Dear colleague,

Halving the voltage across a uniform, uncharged tunnel oxide divides its injection current by
\begin{equation}
\frac{J(V)}{J(V/2)} \simeq 4\exp\!\left(\frac{Bd}{V}\right),
\label{eq:claim}
\end{equation}
provided that both drops lie in the Fowler--Nordheim regime. Here $V$ is the magnitude of the voltage drop across the oxide itself, $d$ is the oxide thickness, and $B$ is a constant field fixed by the barrier height and the tunnelling mass. The derivation below starts from the electron states of the emitter, gives $B$ explicitly, and ends with bounds on the error of the factor 4.

\section*{1. Premises and conventions}

The elementary charge is $q>0$, and $J$ is the magnitude of the current density. The coordinate $x$ runs from the emitting interface at $x=0$ to the collecting interface at $x=d$. The premises are these.

\begin{enumerate}
\item The oxide is uniform in thickness and contains no charge. Its interfaces are planar.
\item Both electrodes are identical free-electron reservoirs at zero temperature, with flat bands up to the interfaces. The occupied band has depth $\mu$, measured from the band bottom to the Fermi level.
\item The oxide conduction-band edge at $x=0$ lies an energy $\Phi$ above the emitter Fermi level. Image-force lowering is left out.
\item One isotropic mass $m$ describes the electron in the emitter and under the barrier. Tunnelling is elastic and conserves the momentum parallel to the interface.
\item The transmission probability is the WKB exponential with unit prefactor. An electron that passes the barrier is absorbed by the collector.
\item At the smaller of the two drops every occupied emitter state meets a triangular barrier:
\begin{equation}
\frac{qV}{2}\ \geq\ \Phi+\mu .
\label{eq:regime}
\end{equation}
\end{enumerate}

Condition \eqref{eq:regime} is the first part of what I mean by the Fowler--Nordheim regime. The second part, a large tunnelling exponent, receives a quantitative form in Section 5.

\section*{2. The field and the barrier}

Without charge in the oxide, Gauss's law makes the field independent of $x$. Its magnitude is therefore
\begin{equation}
F=\frac{V}{d}.
\label{eq:field}
\end{equation}
Halving $V$ at fixed $d$ halves $F$ at every point of the oxide.

Measured from the emitter Fermi level, the conduction-band edge is $\Phi-qFx$. Let $E_x=\hbar^2k_x^2/2m$ be the longitudinal kinetic energy of an emitter electron, counted from the band bottom. Define the longitudinal deficit
\begin{equation}
u=\mu-E_x,\qquad 0\leq u\leq\mu .
\end{equation}
Since the mass is the same on both sides of the interface and the parallel momentum is conserved, the parallel kinetic energy is the same on both sides too. It drops out of the longitudinal motion, and the decay constant under the barrier is
\begin{equation}
\kappa(x)=\frac{\sqrt{2m\,(\Phi+u-qFx)}}{\hbar}.
\end{equation}

This vanishes at the turning point $x_t=(\Phi+u)/(qF)$. By \eqref{eq:field}, the requirement $x_t\leq d$ is the same as $\Phi+u\leq qV$. Condition \eqref{eq:regime} secures it for all $u\leq\mu$ at the half drop, and hence at the full drop as well. The electron leaves the barrier inside the oxide, and the WKB exponent is
\begin{equation}
2\int_0^{x_t}\kappa\,dx
=\frac{2\sqrt{2m}}{\hbar}\cdot\frac{2(\Phi+u)^{3/2}}{3qF}
=\frac{4\sqrt{2m}\,(\Phi+u)^{3/2}}{3\hbar qF}.
\label{eq:action}
\end{equation}

The value at $u=0$ defines the constant $B$ and the dimensionless exponent $\beta$:
\begin{equation}
B=\frac{4\sqrt{2m}\,\Phi^{3/2}}{3\hbar q},\qquad
\beta=\frac{B}{F}=\frac{Bd}{V}.
\label{eq:B}
\end{equation}
The transmission probability then reads
\begin{equation}
T(u)=\exp\!\left[-\beta\left(1+\frac{u}{\Phi}\right)^{3/2}\right].
\label{eq:T}
\end{equation}
The constant $B$ contains neither $V$ nor $d$. This is where the triangular shape enters: the barrier height stays fixed while the tunnelling distance varies as $1/F$.

\section*{3. The current}

Each volume element of wave-vector space holds $2\,d^3k/(2\pi)^3$ electron states per unit volume, the factor 2 counting spin. Electrons with $k_x>0$ approach the oxide with velocity $v_x=\hbar k_x/m$. The forward current density is
\begin{equation}
J=2q\int_{k_x>0}\frac{d^3k}{(2\pi)^3}\,v_x\,T .
\end{equation}

For a given $k_x$, the occupied parallel wave vectors satisfy $\hbar^2k_\parallel^2/2m\leq u$. They fill a disk of area $\pi k_\parallel^2=2\pi mu/\hbar^2$. Along the normal, $v_x\,dk_x=dE_x/\hbar$. Combining the two factors, and using $u$ as the integration variable, gives
\begin{equation}
J=\frac{2q}{(2\pi)^3}\int_0^{\mu}\frac{du}{\hbar}\,\frac{2\pi mu}{\hbar^2}\,T(u)
=\frac{qm}{2\pi^2\hbar^3}\int_0^{\mu}u\,T(u)\,du .
\label{eq:supply}
\end{equation}

There is no return current to subtract. The electrodes are identical and their bands are flat, so the collector Fermi level lies $qV$ below that of the emitter, or $qV/2$ below it at the half drop. By \eqref{eq:regime} both distances exceed $\mu$. The occupied collector states therefore lie below the emitter band bottom, where elastic tunnelling finds no final state. For the same reason no emitter electron is blocked by an occupied collector state.

With $s=u/\Phi$ and $\eta=\mu/\Phi$, equations \eqref{eq:T} and \eqref{eq:supply} become
\begin{equation}
J=\frac{qm\Phi^2}{2\pi^2\hbar^3}\,e^{-\beta}\,G(\beta),
\label{eq:JG}
\end{equation}
\begin{equation}
G(\beta)=\int_0^{\eta}s\,
\exp\!\left\{-\beta\left[(1+s)^{3/2}-1\right]\right\}ds .
\label{eq:G}
\end{equation}
No approximation beyond the premises has been made so far. The exponential belongs to an electron at the Fermi level moving straight at the oxide. The integral $G$ collects the contributions of all the others.

\section*{4. The Fowler--Nordheim law and the ratio}

For large $\beta$ the integrand of \eqref{eq:G} is concentrated at small $s$. Expand the bracket to first order, $(1+s)^{3/2}-1\to 3s/2$, and extend the upper limit to infinity. The result is
\begin{equation}
G(\beta)\simeq\int_0^{\infty}s\,e^{-3\beta s/2}\,ds=\frac{4}{9\beta^2}.
\label{eq:Glead}
\end{equation}
Both replacements are justified by the bounds of Section 5. Inserting \eqref{eq:Glead} into \eqref{eq:JG}, with $\beta=B/F$ and $B^2=32m\Phi^3/(9\hbar^2q^2)$, gives
\begin{equation}
J\simeq AF^2\exp\!\left(-\frac{B}{F}\right),\qquad
A=\frac{q^3}{16\pi^2\hbar\Phi}.
\label{eq:FN}
\end{equation}
This is the Fowler--Nordheim law. One power of $F$ comes from the range of longitudinal energies that contribute, and the other from the number of parallel states available within that range.

Now write \eqref{eq:FN} for the two drops:
\begin{equation}
J(V)\simeq A\frac{V^2}{d^2}\exp\!\left(-\frac{Bd}{V}\right),\qquad
J(V/2)\simeq A\frac{V^2}{4d^2}\exp\!\left(-\frac{2Bd}{V}\right).
\end{equation}
In the quotient, $A$, $V^2$ and $d^2$ cancel from the prefactors and leave 4. The exponents combine as $-Bd/V+2Bd/V=Bd/V$. Therefore
\begin{equation}
S\equiv\frac{J(V)}{J(V/2)}\simeq 4\exp\!\left(\frac{Bd}{V}\right)=4e^{\beta},
\label{eq:S}
\end{equation}
which is \eqref{eq:claim}. The exponent $\beta$ is that of the full drop $V$.

\section*{5. How accurate is the factor 4?}

Equation \eqref{eq:JG} supplies the ratio before the integral is simplified. Since $\beta$ becomes $2\beta$ when the drop is halved,
\begin{equation}
S=e^{\beta}\,\frac{G(\beta)}{G(2\beta)} .
\label{eq:Sfull}
\end{equation}
The exponential factor is thus unaffected by the simplification. What remains is to bound $G$ from both sides.

For the upper bound, $(1+s)^{3/2}$ is convex and lies on or above its tangent at $s=0$, so that $(1+s)^{3/2}-1\geq 3s/2$. Extending the range of a positive integrand raises the integral further. Hence $G(\beta)\leq 4/(9\beta^2)$.

For the lower bound, the third derivative of $(1+s)^{3/2}$ is $-\tfrac{3}{8}(1+s)^{-3/2}$, which is negative. Taylor's theorem then gives
\begin{equation}
(1+s)^{3/2}-1\leq\frac{3s}{2}+\frac{3s^2}{8}.
\end{equation}
Together with $e^{-z}\geq1-z$ this yields
\begin{equation}
G(\beta)\geq\int_0^{\eta}s\,e^{-3\beta s/2}
\left(1-\frac{3\beta s^2}{8}\right)ds .
\end{equation}
Write the integral as one from 0 to $\infty$ minus one from $\eta$ to $\infty$. The first equals $(4/9\beta^2)(1-1/\beta)$. The second is at most
\begin{equation}
\int_\eta^\infty s\,e^{-3\beta s/2}ds=\frac{4}{9\beta^2}\,\delta(y),\qquad
\delta(y)=(1+y)e^{-y},\quad y=\frac{3\beta\mu}{2\Phi}.
\end{equation}
The two bounds together are
\begin{equation}
1-\frac1\beta-\delta(y)\ \leq\ \frac{9\beta^2}{4}\,G(\beta)\ \leq\ 1 .
\label{eq:Gbounds}
\end{equation}

At the half drop, $\beta$ and $y$ are both doubled. Applying \eqref{eq:Gbounds} to the numerator and the denominator of \eqref{eq:Sfull} gives
\begin{equation}
1-\frac1\beta-\delta(y)\ \leq\ \frac{S}{4e^{\beta}}\ \leq\
\frac{1}{1-\dfrac{1}{2\beta}-\delta(2y)},
\label{eq:Sbounds}
\end{equation}
provided that the denominator on the right is positive. As $\beta\to\infty$ at fixed $\mu/\Phi$, both sides tend to 1. This is the precise sense of the sign $\simeq$ in \eqref{eq:S}, and it completes the definition of the regime: \eqref{eq:regime} must hold, and $1/\beta$ and $\delta(y)$ must both be small compared with 1.

\section*{6. What this means for your select voltages}

\textbf{Selectivity depends on the field.} For a given barrier and mass, \eqref{eq:S} contains $V$ and $d$ in the combination $V/d$. Its logarithmic derivatives are
\begin{equation}
\frac{\partial\ln S}{\partial\ln V}=-\beta,\qquad
\frac{\partial\ln S}{\partial\ln d}=+\beta .
\end{equation}
A higher programming drop raises the injection current but lowers its ratio to the half-select current. Scaling $V$ and $d$ by the same factor leaves the ratio \eqref{eq:S} unchanged.

\textbf{Disturb time.} If each drop is held constant, the charge injected per unit area in a time $t$ is $Jt$. A half-selected cell therefore needs the time
\begin{equation}
t_{1/2}=S\,t
\label{eq:time}
\end{equation}
to receive the charge that a fully selected cell of equal area receives in $t$.

\textbf{A way to extract $B$.} Solving \eqref{eq:S} for the constant gives $B=(V/d)\ln(S/4)$. Two current densities, taken at $V$ and $V/2$ on the same uncharged oxide, determine $B$ without knowledge of $A$ or of the device area.

\textbf{Other fractions of the drop.} If the half-selected oxide carries $rV$ with $0<r<1$, the steps of Section 4 give
\begin{equation}
\frac{J(V)}{J(rV)}\simeq\frac{1}{r^2}
\exp\!\left[\beta\left(\frac1r-1\right)\right],
\label{eq:r}
\end{equation}
with $qrV\geq\Phi+\mu$ in place of \eqref{eq:regime}. The logarithm of the right-hand side has the derivative $-2/r-\beta/r^2$ with respect to $r$. This is negative, so a smaller fraction gives a larger ratio.

This matters when you halve a terminal voltage instead of the oxide drop. Suppose that fixed charge on a floating gate, outside the oxide, makes the drop $V=aV_g-V_0$, where $V_g$ is the terminal voltage and $a$ and $V_0$ are constants. Halving $V_g$ leaves the drop $aV_g/2-V_0=(V-V_0)/2$, and hence
\begin{equation}
r=\frac12\left(1-\frac{V_0}{V}\right).
\end{equation}
A positive offset $V_0$ makes the ratio larger than \eqref{eq:S}, and a negative one makes it smaller, as long as the conditions for \eqref{eq:r} hold. With $V_0=0$, halving the terminal voltage halves the drop and \eqref{eq:S} applies as it stands.

\section*{7. Your EEPROM oxide}

Take a model tunnel oxide with $d=$ 10 nm and a full drop $V=$ 10 V. I assume a barrier $\Phi=$ 3 eV, an occupied band depth $\mu=$ 1 eV and a mass ratio $m/m_e=$ 0.4, where $m_e$ is the free-electron mass. The numbers below belong to this model.

The half drop is 5 V, so $qV/2$ exceeds $\Phi+\mu=$ 4 eV and condition \eqref{eq:regime} is met. The full field is 1 V/nm. Equation \eqref{eq:B} gives $B=$ 22.4 V/nm and $\beta=$ 22.4. The selectivity follows from \eqref{eq:S}:
\begin{equation}
S\simeq4e^{\beta}=10^{10.35} .
\end{equation}

The Fowler--Nordheim law \eqref{eq:FN} gives current densities of 91.5 A/m$^2$ at the full drop and 4.08 nA/m$^2$ at the half drop. Numerical integration of \eqref{eq:G} replaces the factor 4 by $G(\beta)/G(2\beta)=$ 3.92, which lies between the limits 3.82 and 4.09 set by \eqref{eq:Sbounds}. The closed form thus exceeds the ratio \eqref{eq:Sfull} by 2.0 per cent.

Equation \eqref{eq:S}, the closed form of the selectivity, is plotted here against the full drop $V$ for three oxide thicknesses, with $\Phi=$ 3 eV and $m/m_e=$ 0.4 held fixed. The curves start at 8 V, the smallest full drop that condition \eqref{eq:regime} allows for $\mu=$ 1 eV. The selectivity falls by orders of magnitude as the drop rises, and at a given drop it is larger for the thicker oxide.

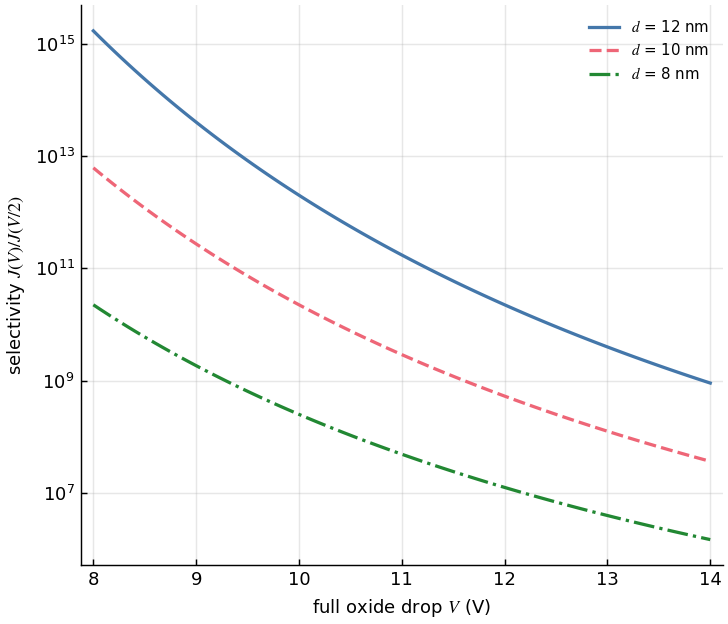

For a full-select pulse of 1 ms, equation \eqref{eq:time} puts the half-select time for the same injected charge at 260 days, with both drops held constant.

Yours sincerely,

Your colleague in theory